# Flat or curved?

In this mean-field model of a ferroelectric film, with illustrative parameters, the surfaces disfavour polarization. Short-circuited ideal electrodes cover both faces, and domains are excluded. Two trial profiles compete: uniform, or a cosine that shrinks towards the faces. Along the axis the background permittivity $\varepsilon$ changes; the gradient stiffness $g$ is fixed.

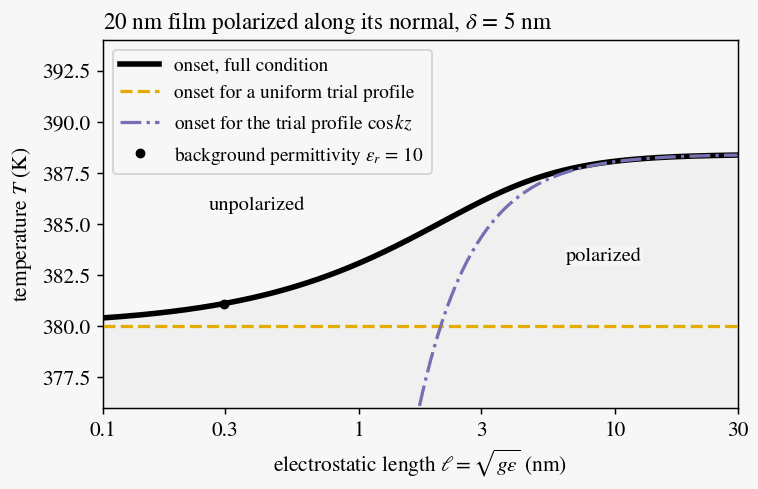

**1. Which trial serves better at the black dot?**

The uniform one: its dashed line runs just below the dot. Uniform polarization creates no field here, so its onset ignores $\ell$. The cosine wins at the far right, where bending costs little field energy.

**2. Without the black curve, how would you choose?**

Take the higher onset. A trial state can't have less energy than the best profile, so it becomes favourable only at or below the true onset. Switch where the coloured curves cross. The gap up to the black curve is then at its widest: neither shape fits well.

**3. Where is the cosine's onset at the dot?**

Its field energy scales as $1/\varepsilon$, so its drop below the right-hand plateau scales as $1/\ell^2$. At the crossing the drop is about 8.4 K. The dot's $\ell$ is seven times smaller, giving $8.4\times 49\approx 410$ K. That lands below absolute zero: a film locked into this cosine would never order.